# Corner rounding in a thick film: the assumption that the domain does not lean

A domain line of bending stiffness $K$, held to a guide by a stiffness $g$ per length, misses the vertex of a small bend $\phi$ by a distance $\delta_0$ and costs an energy $E_0$:

$$
\delta_0=\frac{\phi}{4b},\qquad E_0=\frac{Kb\phi^2}{4},\qquad b=\left(\frac{g}{4K}\right)^{1/4}. \tag{1}
$$

These formulas describe the domain by a single curve. For a film guided from below, that means that the domain has the same lateral position at every height. I want to see where this assumption enters, what replaces Eq. (1) when the domain can lean, and how much changes for a bend of 8° in a thick PS-b-PMMA film whose line stiffness is raised by its thickness.

## Premises

I put the origin at the vertex. The $y$ axis lies along the bisector and points to the inside of the bend, $x$ is the other coordinate in the film plane, and $z$ is the height above the substrate. The film has thickness $h$, and $y(x,z)$ is the position of the mid-surface of the domain. My model has five premises.

1. The guide is $y_g=\phi|x|/2$, with a sharp vertex and infinite arms. The angle is in radians, and slopes are small, so that I keep the energy to quadratic order.
2. The guide acts on the foot of the domain, at $z=0$, as a harmonic spring of stiffness $g$ per length.
3. Each horizontal slice resists bending with a stiffness $\kappa$ per unit height and carries no line tension.
4. Neighbouring slices are coupled by an energy $\tfrac12 s(\partial_z y)^2$ per area. I call the assumed constant $s$ the lean stiffness.
5. The domain takes the shape of lowest energy, with no further force from its neighbours or from the top surface.

The energy is then

$$
E=\int dx\left\{\int_0^h dz\left[\frac{\kappa}{2}(\partial_x^2y)^2+\frac{s}{2}(\partial_z y)^2\right]+\frac g2\,\big[y(x,0)-y_g\big]^2\right\}. \tag{2}
$$

I write $u=y-y_g$ for the departure from the guide. The miss is $u$ at $x=0$, and it is positive when the domain cuts the corner.

## Where the assumption enters

The assumption is the limit $s\to\infty$, which forces $\partial_z y=0$. It is used twice. The height integral of the bending term becomes a factor $h$, which defines the line stiffness $K=\kappa h$. Also, the position $y(x,0)$ that the guide pulls on becomes the position of the whole domain. Equation (2) reduces to

$$
E=\int dx\left[\frac K2\,(y'')^2+\frac g2\,u^2\right].
$$

On either arm the minimum obeys $Ku''''+gu=0$, and for $x>0$ the decaying solutions are $e^{-bx}(A\cos bx+B\sin bx)$. The curve $y$ is even and smooth, so $u'(0^+)=-\phi/2$. No point force acts at the vertex, so $u'''(0^+)=0$. The second condition gives $B=-A$, and the first then gives $A=\phi/(4b)$:

$$
u_0(x)=\frac{\phi}{4b}\,e^{-b|x|}\big(\cos bx-\sin b|x|\big).
$$

Its bending energy is $3Kb\phi^2/16$ and its guide energy is $Kb\phi^2/16$. Their sum and the value $u_0(0)$ are the two results in Eq. (1).

## Letting the domain lean

With finite $s$, variation of Eq. (2) gives a field equation and two boundary conditions:

$$
\kappa\,\partial_x^4y=s\,\partial_z^2y,\qquad s\,\partial_z y\big|_{z=0}=g\,u(x,0),\qquad \partial_z y\big|_{z=h}=0 .
$$

The condition at the foot shows that wherever the guide exerts a force, the domain leans. The size of the effect is set by

$$
\varepsilon=\frac{gh}{s},
$$

the ratio of the guide stiffness $g$ to the stiffness $s/h$ per length with which the domain resists a uniform lean. Equation (1) is the case $\varepsilon=0$.

I transform along the line with $\hat u(k)=\int u\,e^{-ikx}dx$. The slope of the guide jumps by $\phi$, so $\hat y_g=-\phi/k^2$ for $k\neq0$. I use the scaled variables

$$
\xi=\frac zh,\qquad t=\frac{k}{\sqrt2\,b},\qquad \mu=\sqrt{\varepsilon}\;t^2 ,
$$

for which $Kk^4=gt^4$. Writing $\hat y=T\hat y_g$, I find that the three equations become $\partial_\xi^2T=\mu^2T$, with $\partial_\xi T=\varepsilon(T-1)$ at $\xi=0$ and $\partial_\xi T=0$ at $\xi=1$. The solution is

$$
T(t,\xi)=\frac{\cosh[\mu(1-\xi)]}{\cosh\mu+t^4\,\dfrac{\sinh\mu}{\mu}} . \tag{3}
$$

The departure from the guide has the transform $\hat u=\phi(1-T)/k^2$. Since $1-T$ vanishes as $k^4$, this is regular at $k=0$. The miss at height $\xi$ is its integral over $k/(2\pi)$:

$$
\delta(\xi)=\frac{\phi}{\sqrt2\,\pi b}\int_0^\infty\frac{1-T}{t^2}\,dt .
$$

For the energy I integrate the lean term by parts in $z$ and use the field equation. With $T_0=T(t,0)$, one mode stores $\tfrac12 gT_0(1-T_0)|\hat y_g|^2$ in the domain and $\tfrac12 g(1-T_0)^2|\hat y_g|^2$ in the guide. The sum is $\tfrac12 g(1-T_0)|\hat y_g|^2$, and Parseval's theorem gives

$$
E=\frac{g\phi^2}{2\pi(\sqrt2\,b)^3}\int_0^\infty\frac{1-T_0}{t^4}\,dt .
$$

To remove the prefactors I define $\langle X\rangle=(2\sqrt2/\pi)\int_0^\infty X\,dt$. Then

$$
\frac{\delta(\xi)}{\delta_0}=\left\langle\frac{1-T}{t^2}\right\rangle,\qquad \frac{E}{E_0}=\left\langle\frac{1-T_0}{t^4}\right\rangle . \tag{4}
$$

At $\varepsilon=0$ the function $1-T$ becomes $Q=t^4/(1+t^4)$. The integrals I need follow from Euler's beta function, $\int_0^\infty t^{a-1}(1+t^4)^{-n}dt=\tfrac14 B(a/4,\,n-a/4)$ for $0<a<4n$:

$$
\left\langle\frac{Q}{t^2}\right\rangle=\left\langle\frac{Q}{t^4}\right\rangle=1,\qquad \left\langle\frac{Q^2}{t^2}\right\rangle=\frac34,\qquad \left\langle\frac{Q^2}{t^4}\right\rangle=\frac14 . \tag{5}
$$

The first two recover Eq. (1).

The signs of the corrections follow before any expansion. At the foot, $T_0=1/(1+t^4\tanh\mu/\mu)$ exceeds $1/(1+t^4)$, because $\tanh\mu<\mu$. At the top, $T$ is below $1/(1+t^4)$, because $\cosh\mu>1$ and $\sinh\mu>\mu$. For every $\varepsilon>0$, therefore, the foot misses the vertex by less than $\delta_0$, the top misses it by more, and the energy is below $E_0$.

## The first correction

The integrals reach arbitrarily large $\mu$ however small $\varepsilon$ is, so I expand in a way that holds uniformly in $t$. I define

$$
f_\xi(\mu)=\frac{\cosh[\mu(1-\xi)]}{\mu\sinh\mu}-\frac1{\mu^2}=2\sum_{n=1}^\infty\frac{\cos n\pi\xi}{\mu^2+n^2\pi^2},
$$

where the second form is the Fourier cosine series on $0\le\xi\le1$. The series shows that $|f_\xi|\le1/3$ and that $f_0$, the value at the foot, is positive. Expanding the first form at small $\mu$ gives $f_\xi(0)=\tfrac13-\xi+\tfrac12\xi^2$.

In terms of these functions Eq. (3) reads

$$
1-T=Q\,\frac{1+\varepsilon(f_0-f_\xi)}{1+\varepsilon Qf_0}=Q+\varepsilon Q\big[(1-Q)f_0-f_\xi\big]+r . \tag{6}
$$

The bounds on $f$ give $|r|\le\tfrac29\varepsilon^2Q$, so by Eq. (5) the remainder contributes at order $\varepsilon^2$ to both integrals.

For the leading correction I set $\mu=0$ inside $f$; the next section accounts for the difference. The square bracket in Eq. (6) becomes $\xi-\tfrac12\xi^2-\tfrac13Q$, and Eqs. (4) and (5) give

$$
\boxed{\;\frac{\delta(\xi)}{\delta_0}\simeq1+\varepsilon\left(\xi-\frac{\xi^2}{2}-\frac14\right),\qquad \frac{E}{E_0}\simeq1-\frac{\varepsilon}{12}\;} \tag{7}
$$

To this order the miss is $\delta_0(1-\varepsilon/4)$ at the foot and $\delta_0(1+\varepsilon/4)$ at the top. The top of the domain is displaced from its foot by $\varepsilon\delta_0/2$, toward the inside of the bend.

Averaged over the height, the miss is $\delta_0(1+\varepsilon/12)$. Since $\delta_0\propto g^{-1/4}$ and $E_0\propto g^{1/4}$, both this average and the energy follow, to first order, from Eq. (1) with $g$ replaced by $g_{\rm eff}$, where

$$
\frac1{g_{\rm eff}}=\frac1g+\frac{h}{3s}.
$$

The lean thus adds a compliance $h/(3s)$ in series with that of the guide.

## The term after it

To judge Eq. (7) at a given $\varepsilon$, I need the part that I dropped by setting $\mu=0$:

$$
\Delta f_\xi=f_\xi(\mu)-f_\xi(0)=-2\varepsilon t^4\sum_{n=1}^\infty\frac{\cos n\pi\xi}{n^2\pi^2\,(n^2\pi^2+\varepsilon t^4)},\qquad |\Delta f_\xi|\le\frac{\varepsilon t^4}{45}.
$$

It adds $\varepsilon\langle Q[(1-Q)\Delta f_0-\Delta f_\xi]/t^2\rangle$ to the relative miss and $-\varepsilon\langle Q^2\Delta f_0/t^4\rangle$ to the relative energy. Because $t^4(1-Q)=Q$, the bound on $\Delta f$ and Eq. (5) make every term with a factor $1-Q$ of order $\varepsilon^2$. Up to that order I can put $Q=1$, which leaves $-\varepsilon\langle\Delta f_\xi/t^2\rangle$ and $-\varepsilon\langle\Delta f_0/t^4\rangle$.

Rescaling $t$ in the first two integrals of Eq. (5) gives

$$
\left\langle\frac{t^2}{n^2\pi^2+\varepsilon t^4}\right\rangle=\frac{\varepsilon^{-3/4}}{(n\pi)^{1/2}},\qquad \left\langle\frac{1}{n^2\pi^2+\varepsilon t^4}\right\rangle=\frac{\varepsilon^{-1/4}}{(n\pi)^{3/2}} .
$$

The relative miss therefore gains $2\varepsilon^{5/4}\sum_n(n\pi)^{-5/2}\cos n\pi\xi$, and the relative energy gains $2\varepsilon^{7/4}\sum_n(n\pi)^{-7/2}$. At the foot and the top the sums reduce to Riemann's zeta function:

$$
\begin{aligned}
\delta(0)/\delta_0&=1-\tfrac14\varepsilon+c_{\rm f}\,\varepsilon^{5/4}+O(\varepsilon^2),\\
\delta(1)/\delta_0&=1+\tfrac14\varepsilon-c_{\rm t}\,\varepsilon^{5/4}+O(\varepsilon^2),\\
E/E_0&=1-\tfrac1{12}\varepsilon+c_E\,\varepsilon^{7/4}+O(\varepsilon^2).
\end{aligned} \tag{8}
$$

The coefficients are $c_{\rm f}=2\zeta(5/2)/\pi^{5/2}$ = 0.153, $c_{\rm t}=(1-2^{-3/2})\,c_{\rm f}$ = 0.0991 and $c_E=2\zeta(7/2)/\pi^{7/2}$ = 0.0410.

The fractional powers come from $t$ of order $\varepsilon^{-1/4}$. There $\mu$ is of order one, and by Eq. (3) the imprint of the guide decays within the film height. For the miss, the ratio of the second term to the first consequently falls as slowly as $\varepsilon^{1/4}$.

## Size in the thick film

I take a bend of 8°, or 0.140 rad, and a film thickness of 60 nm. I represent the PS-b-PMMA domain by Eq. (2) with three assumed parameters:

- bending stiffness per height $\kappa$ = 0.3 eV;
- guide stiffness $g$ = 0.05 meV/nm³;
- lean stiffness $s$ = 10 meV/nm².

All numbers below belong to this model and are not measured properties of the polymer.

The line stiffness is $K$ = 18 eV nm, and the rounding length is $1/b$ = 34.6 nm. Equation (1) gives a miss of 1.21 nm and an energy of 2.53 meV. The lean parameter is $\varepsilon$ = 0.30. The table lists the changes relative to Eq. (1); the last column comes from numerical integration of Eq. (4).

| Quantity | First order, Eq. (7) | Two terms, Eq. (8) | Full integral, Eq. (4) |
|---|---|---|---|
| Miss at the foot | -7.50 % | -4.09 % | -4.05 % |
| Miss at the top | +7.50 % | +5.30 % | +5.11 % |
| Energy | -2.50 % | -2.00 % | -2.13 % |

The first-order formula has the right sign for all three changes and overstates each in magnitude. At the foot the second term cancels a fraction $4c_{\rm f}\varepsilon^{1/4}$ = 0.45 of the first. With that term included, each of the three changes lies within a tenth of its full value.

The comparison of Eqs. (7) and (8) with the full integral of Eq. (4) extends to other values of $\varepsilon$, and I plot it for the miss at the foot and at the top, with the thick film marked at $\varepsilon$ = 0.30. The first-order lines are symmetric about zero and overstate both changes, whereas the full curves show the top gaining more than the foot loses. The $\varepsilon^{5/4}$ term removes most of the discrepancy over the range shown, especially at the foot.

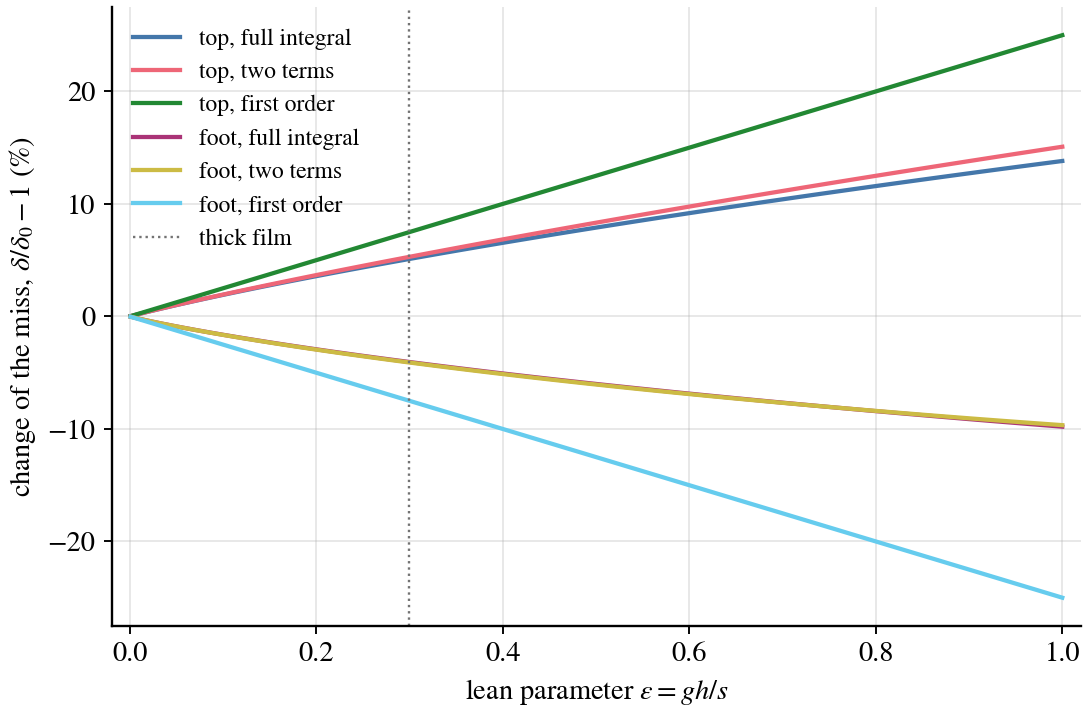

By Eq. (4), the relative changes of the miss and the energy are functions of $\varepsilon$, which contains neither $\phi$ nor $\kappa$. It therefore matters how the line stiffness was increased. To separate the two routes, I start from a film of 20 nm with the same assumed parameters and triple $K$, once through $\kappa$ and once through $h$. The last three columns use the full integrals.

| Film | $K$ (eV nm) | $\varepsilon$ | $\delta_0$ (nm) | Foot miss (nm) | Top miss (nm) | $E$ (meV) |
|---|---|---|---|---|---|---|
| Thin reference | 6 | 0.10 | 0.919 | 0.904 | 0.936 | 1.10 |
| Thin, $\kappa$ tripled | 18 | 0.10 | 1.209 | 1.190 | 1.232 | 2.51 |
| Thick, $h$ tripled | 18 | 0.30 | 1.209 | 1.160 | 1.271 | 2.48 |

The last two films have the same $K$ and $g$, so Eq. (1) cannot tell them apart. Yet the top is displaced from the foot by 0.0428 nm in the stiffened thin film and by the larger distance of 0.111 nm in the thick one. The first-order displacement $\varepsilon\delta_0/2$ shows why: it grows as $\kappa^{1/4}$ at fixed thickness, but as $h^{5/4}$ at fixed $\kappa$.

For the thick model film, dropping the assumption replaces the single miss of 1.21 nm by 1.16 nm at the guide and 1.27 nm at the top surface, and it lowers the cost of the bend by 2.1 %.